Ramp budget for a low-temperature germanium seed

1. Premises

A Ge seed on Si is heated to the temperature of the next growth step, with no deposition or etching on the way. The task is to bound the growth of its surface ripples. The model:

• The free surface is z = h(x,t), with the solid below. The height h has zero mean and does not depend on y.
• The flat seed carries a uniform biaxial residual stress σ_xx = σ_yy = s, tension positive. Dislocations enter through s alone, and s is constant up to section 7.
• Seed and substrate are bonded, linear and isotropic, with the same constant Young's modulus E and Poisson ratio ν. A ripple therefore perturbs a half-space in plane strain, with modulus E′ = E/(1 − ν²). Elastic equilibrium holds at each instant.
• The surface is traction-free. Its energy γ per area is independent of orientation, strain, thickness, temperature and hydrogen.
• Matter moves by surface diffusion, with diffusivity D(T), a constant number n of mobile atoms per area, and atomic volume Ω.
• The equations are kept to first order in h. This requires slopes much smaller than 1 and |h| below the seed thickness.

2. One mode

Take h = a cos kx with k > 0. To first order, zero traction on the rippled surface means

δσ_zz = 0 and δσ_xz = s ∂h/∂x at z = 0.

Use an Airy function φ, with δσ_xx = ∂²φ/∂z², δσ_zz = ∂²φ/∂x² and δσ_xz = −∂²φ/∂x∂z. The biharmonic solution that decays into the solid is (c₀ + c₁z) exp(kz) cos kx. The first condition gives c₀ = 0, the second c₁ = −sa:

φ = −s a z exp(kz) cos kx,
δσ_xx = −2 s k a cos kx at z = 0. (1)

The magnitude of the stress falls on the crests and rises in the troughs.

Plane strain gives δε_yy = 0 and, at the surface, δε_xx = δσ_xx/E′. The elastic energy density U there changes by

δU = s δε_xx = −(2s²/E′) k a cos kx.

The chemical potential per atom is μ = Ω(U − γ ∂²h/∂x²). Its perturbation is

δμ = Ωγ k(k − q) a cos kx, with q = 2s²/(E′γ). (2)

The sign of s drops out.

The surface flux is j = −(Dn/k_BT) ∂μ/∂x, with k_B the Boltzmann constant. Conservation of atoms reads ∂h/∂t = −Ω ∂j/∂x. Inserting (2),

da/dt = r a, r = B k³(q − k), B = DnΩ²γ/(k_BT). (3)

B contains γ and has the dimension length⁴/time. Modes with k < q grow; modes with k > q decay.

The identity

27q⁴/256 − k³(q − k) = (k − 3q/4)² (k² + qk/2 + 3q²/16) (4)

has a right side that vanishes at k = 3q/4 and is positive for every other k > 0. The fastest mode and its amplitude rate are thus

k* = 3q/4, r* = 27Bq⁴/256. (5)

Temperature enters through B, so k* stays fixed during the ramp.

3. Smallest model: two modes in one cell

Choose a periodic cell of length L = 2π/k* = 8π/(3q). Its harmonics have k_m = 3mq/4, and (3) gives

r_m = m³(4 − 3m) r*, m = 1, 2, …

The first harmonic grows at r*, and all higher ones decay. Keep the growing mode and the first decaying one:

h = a₁ cos k*x + a₂ cos 2k*x,
da₁/dt = r* a₁, da₂/dt = −16 r* a₂.

The modes do not couple at first order. For any temperature history T(t), define

J = ∫ B(T(t)) dt, Γ = (27q⁴/256) J, (6)

with the integral taken from the start of the ramp. The solution is

a₁ = a₁(0) exp(Γ), a₂ = a₂(0) exp(−16Γ). (7)

Since B > 0, Γ increases with time and takes its largest value at the end. The growing amplitude stays below A times its initial value, for a chosen A > 1, if and only if the final Γ obeys

Γ < ln A, that is, J < J_max = 16 (E′γ)⁴ ln A/(27s⁸). (8)

This is the ramp budget. Halving s multiplies J_max by 2⁸. The factor A refers to amplitude; the corresponding factor for squared amplitude is A².

The mean square height is (a₁² + a₂²)/2. For equal initial amplitudes, the root-mean-square (rms) height changes by the factor

ρ = √{[exp(2Γ) + exp(−32Γ)]/2}. (9)

For Γ > 0 this is below exp(Γ). With a₂(0) = 0 the factor equals exp(Γ).

4. Linear ramp, with and without hydrogen

Let T = T₀ + βt run from T₀ to T₁, and let D = D₀ exp(−W/k_BT). Then

B = (C/T) exp(−W/k_BT), C = D₀nΩ²γ/k_B.

The exponential integral E₁(u) is the integral of exp(−v)/v from v = u to ∞. It satisfies

d/dT E₁(W/k_BT) = exp(−W/k_BT)/T.

With dt = dT/β,

J = (C/β) [E₁(W/k_BT₁) − E₁(W/k_BT₀)]. (10)

Hence Γ ∝ s⁸/β. From Γ at one pair (s, β), the budget (8) is reached at

β_min = β Γ/ln A at fixed s,
s_max = |s| (ln A/Γ)^(1/8) at fixed β. (11)

If the ramp leaves part of the budget unused, a hold at T₁ uses up the rest in the time

t_hold = (ln A − Γ)/r*(T₁). (12)

Hydrogen is modelled as a constant addition ΔW > 0 to the barrier over the whole ramp, at unchanged D₀. The bare surface has W = W₀, the hydrogen-covered one W = W₀ + ΔW. Hydrogen then multiplies B by exp(−ΔW/k_BT) and leaves q and L unchanged. The ratio Γ_H/Γ_bare is the average of this factor over the ramp, weighted by the bare B, so

exp(−ΔW/k_BT₀) < Γ_H/Γ_bare < exp(−ΔW/k_BT₁). (13)

5. Numbers

The compiled elastic constants of Ge (Råsander 2015) are C₁₁ = 129 GPa, C₁₂ = 48 GPa and C₄₄ = 67 GPa. The isotropic model takes their Voigt averages at all temperatures:

bulk modulus κ = (C₁₁ + 2C₁₂)/3 = 75 GPa,
shear modulus G = (C₁₁ − C₁₂ + 3C₄₄)/5 = 56.4 GPa,
E′ = 4G(3κ + G)/(3κ + 4G) = 141 GPa.

The assumed parameters are |s| = 1 GPa, γ = 1 J/m², Ω = 0.02 nm³, n = 6 nm⁻², D₀ = 0.1 cm²/s, W₀ = 1.0 eV and ΔW = 0.2 eV. The results below are therefore those of the model.

The ramp runs from 600 K to 900 K at β = 1 K/s, and the limit is A = 2. Then

q = 0.0142 nm⁻¹, L = 590 nm,
ln A = 0.693, J_max = 1.62 × 10⁸ nm⁴.

Bare surface:
• B(T₁) = 4.85 × 10⁶ nm⁴/s and J = 3.16 × 10⁸ nm⁴.
• Γ = 1.35, so a₁ is multiplied by 3.86; ρ = 2.73.
• β_min = 1.95 K/s and s_max = 0.920 GPa.

Hydrogen-covered surface:
• B(T₁) = 3.68 × 10⁵ nm⁴/s and J = 2.02 × 10⁷ nm⁴.
• Γ = 0.0864, so a₁ is multiplied by 1.09; ρ = 0.791.
• β_min = 0.125 K/s and s_max = 1.30 GPa.

The bare seed exceeds the budget. The covered seed meets it, and (12) leaves it a hold of 385 s at T₁.

The ratio Γ_H/Γ_bare = 0.0640 lies between the bounds 0.0209 and 0.0759 of (13). Hydrogen lowers β_min by a factor of 15.6. Because of the eighth root in (11), it raises s_max by the smaller factor 1.41.

For the covered seed ρ < 1 although a₁ grows: the decay of a₂ outweighs that growth. A fall in rms height thus does not imply stability.

To check the first-order premise, assume initial amplitudes of 0.2 nm for both modes and a seed thickness of 30 nm. On either surface, throughout the ramp, |h| is at most a₁(0) exp(Γ_bare) + a₂(0) = 0.973 nm, less than a tenth of the thickness. The slope is at most k*[a₁(0) exp(Γ_bare) + 2a₂(0)] = 0.0125.

6. Comparison with the general statement

Take any periodic profile of zero mean, with any period, under the premises of section 1. Each Fourier component obeys (3), so its amplitude is multiplied by exp[J k³(q − k)]. By (4), this factor is at most exp(Γ). Parseval's theorem then gives

rms(t) ≤ exp(Γ) rms(0). (14)

So Γ < ln A keeps every mode, and the rms height, below A times the initial value.

A single peak at k* dominates the factor exp[J k³(q − k)], plotted against k for both surfaces with |s| = 1 GPa and the ramp from 600 K to 900 K at 1 K/s. The bare seed reaches 3.86 there, above the limit A = 2, while the covered seed reaches only 1.09. Both curves cross 1 at k = q, and all shorter ripples decay, including the second harmonic of the cell at 2k*.

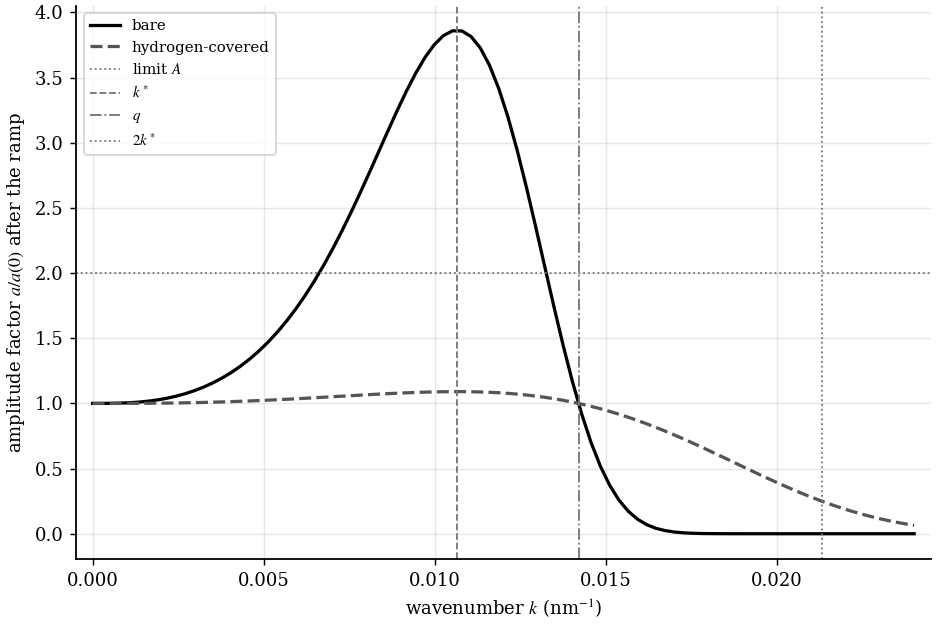

The cell of section 3 with a₂(0) = 0 attains equality in (14). The coefficient 27/256 therefore cannot be lowered in a budget meant for all profiles. For a particular profile the condition is sufficient but need not be necessary, since weight at k ≠ k* reduces the rms amplification, as in (9).

7. Stress that changes during the ramp

Let s(t) be prescribed and uniform in the seed, so that q = q(t). Write ⟨f⟩ = (1/J) ∫ B f dt for the B-weighted average. Integrating (3) at fixed k gives

ln[a/a(0)] = J k³(⟨q⟩ − k).

By (4) the largest value lies at k = 3⟨q⟩/4, and

Γ = (27/256) J ⟨q⟩⁴ ≤ (27/256) ∫ B q⁴ dt. (15)

The last step is Jensen's inequality for the convex function q⁴. The right side increases with time, so keeping its final value below ln A bounds the amplification throughout the ramp. For constant q, (15) reduces to (6).

Example: two stages contribute J/2 each, the first at q and the second at q/2, the stress having dropped to s/√2. Then ⟨q⟩ = 3q/4. The largest final gain Γ is (3/4)⁴ of the constant-stress value, while the bound in (15) is 17/32 of that value. The bound is the larger because it counts the fastest mode of each stage, and the two stages have different fastest modes.